\section*{Reading a bias from branch counts}

In an extended Frank reactor an achiral feed forms mirror-image products L and D, each catalyses its own formation, and the two remove each other. Let $\alpha=(c_{\mathrm L}-c_{\mathrm D})/c_0$, with $c_0$ a fixed reference concentration. While the feed rises slowly through the symmetry-breaking threshold at $t=0$, the model is
\begin{equation}
\dot\alpha=\gamma t\,\alpha-U\alpha^3+g+\eta(t),\qquad
\langle\eta(t)\eta(t')\rangle=2D\,\delta(t-t'),
\end{equation}
with $\gamma,U,D>0$ and $\eta$ Gaussian with zero mean. A rate bias $g>0$ favours L. Each run starts far below threshold.

\subsection*{The data}
These values are made for the exercise and rounded as data are. The ramp has $\gamma=$ 0.01 s$^{-2}$, taken as exact.
\begin{itemize}
\item Of $n=$ 400 independent runs, 322 end on the L branch.
\item A separate batch of $m=$ 200 independent runs, stopped at $t=0$, gives a sample standard deviation $s=$ 0.0243 of $\alpha$. Assay error is taken as zero.
\end{itemize}
Find $g$ and $D$.

\subsection*{Step 1: when is the branch chosen?}
\textbf{Stop and predict:} does $U$ affect the odds?

Take $UD/\gamma\to0$ at fixed $g/\sqrt D$ and $\gamma$. The sign is then settled while the cubic term can be dropped. Later, $g$ and $\eta$ can be dropped instead; $\alpha=0$ then solves the equation, so $\alpha$ cannot cross it. Hence $U$ drops out. In the linear stage, $A=\alpha e^{-\gamma t^2/2}$ obeys $\dot A=e^{-\gamma t^2/2}(g+\eta)$, and its final value is Gaussian with
\begin{equation}
\langle A\rangle=g\sqrt{\frac{2\pi}{\gamma}},\qquad
\operatorname{var}A=2D\int_{-\infty}^{\infty}e^{-\gamma t^2}dt=2D\sqrt{\frac{\pi}{\gamma}} .
\end{equation}
With $\Phi$ the normal cumulative distribution, the probability of L is
\begin{equation}
P=\Phi(N),\qquad N=\frac{\langle A\rangle}{\sqrt{\operatorname{var}A}}=\frac{g}{\sqrt D}\left(\frac{\pi}{\gamma}\right)^{1/4}.
\end{equation}

\subsection*{Step 2: separate $g$ from $D$}
\textbf{Stop and predict:} can the counts alone do it?

No: they fix $g/\sqrt D$. At $t=0$ half of the variance integral has accumulated, so $s^2$ estimates $D\sqrt{\pi/\gamma}$. Therefore
\begin{equation}
D=s^2\sqrt{\frac{\gamma}{\pi}},\qquad g=Ns\sqrt{\frac{\gamma}{\pi}} .
\end{equation}
The L fraction $p=$ 0.805 gives $N=\Phi^{-1}(p)=$ 0.860. Hence $g=$ 0.00118 s$^{-1}$ and $D=$ 3.33 × 10⁻⁵ s$^{-1}$.

\subsection*{Step 3: carry the errors}
\textbf{Stop and predict:} which measurement contributes more to the error of $g$?

Keep sampling errors to first order. Binomial counting and $dp/dN=\varphi(N)=e^{-N^2/2}/\sqrt{2\pi}$ give $\sigma_N$; the variance of a Gaussian sample variance gives $\sigma_s$:
\begin{equation}
\sigma_N=\frac{\sqrt{p(1-p)/n}}{\varphi(N)},\qquad
\frac{\sigma_s}{s}=\frac{1}{\sqrt{2(m-1)}} .
\end{equation}
The batches are independent, so differentiating $\ln g$ and $\ln D$ yields
\begin{equation}
\left(\frac{\sigma_g}{g}\right)^2=\left(\frac{\sigma_N}{N}\right)^2+\left(\frac{\sigma_s}{s}\right)^2,\qquad
\frac{\sigma_D}{D}=2\,\frac{\sigma_s}{s}.
\end{equation}
The relative errors of $N$ and $s$ are 0.084 and 0.050: the counts contribute more. The standard errors are $\sigma_g=$ 1.1 × 10⁻⁴ s$^{-1}$ and $\sigma_D=$ 3.3 × 10⁻⁶ s$^{-1}$. The shared $s$ correlates the errors of $g$ and $D$, with coefficient $(\sigma_s/s)/(\sigma_g/g)=$ 0.51.

\subsection*{Step 4: use the answer}
\textbf{Stop and predict:} what if the ramp is sixteen times slower, with $UD/\gamma$ still small enough for Step 1?

Since $N\propto\gamma^{-1/4}$, $N$ doubles. The predicted L probability is $\Phi(2N)=$ 0.957, with standard error $2\varphi(2N)\sigma_N=$ 0.013.

How strongly do the odds of L depend on the ramp rate? The plot shows $P=\Phi(N)$ against $\gamma$, with one standard error on either side, for fixed $g=$ 0.00118 s$^{-1}$ and $D=$ 3.33 × 10⁻⁵ s$^{-1}$, and with $UD/\gamma$ taken as small throughout. The probability falls as the ramp gets faster, from 0.957 at the slower marked rate to 0.805 at the rate of the data.

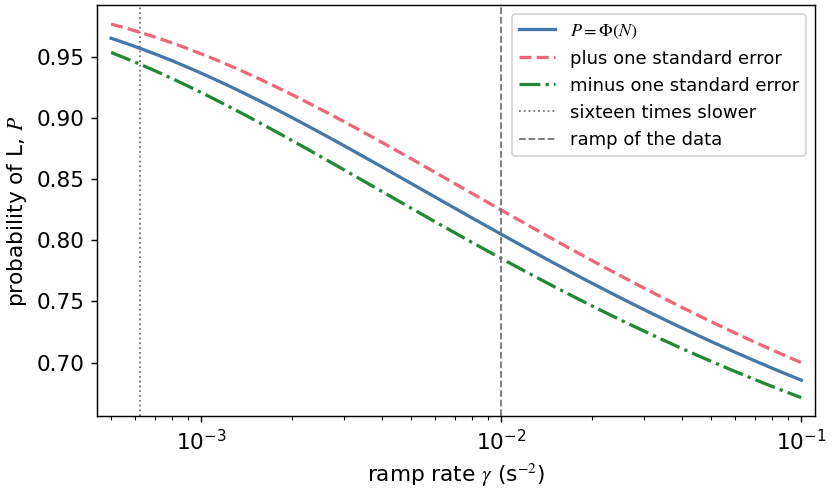

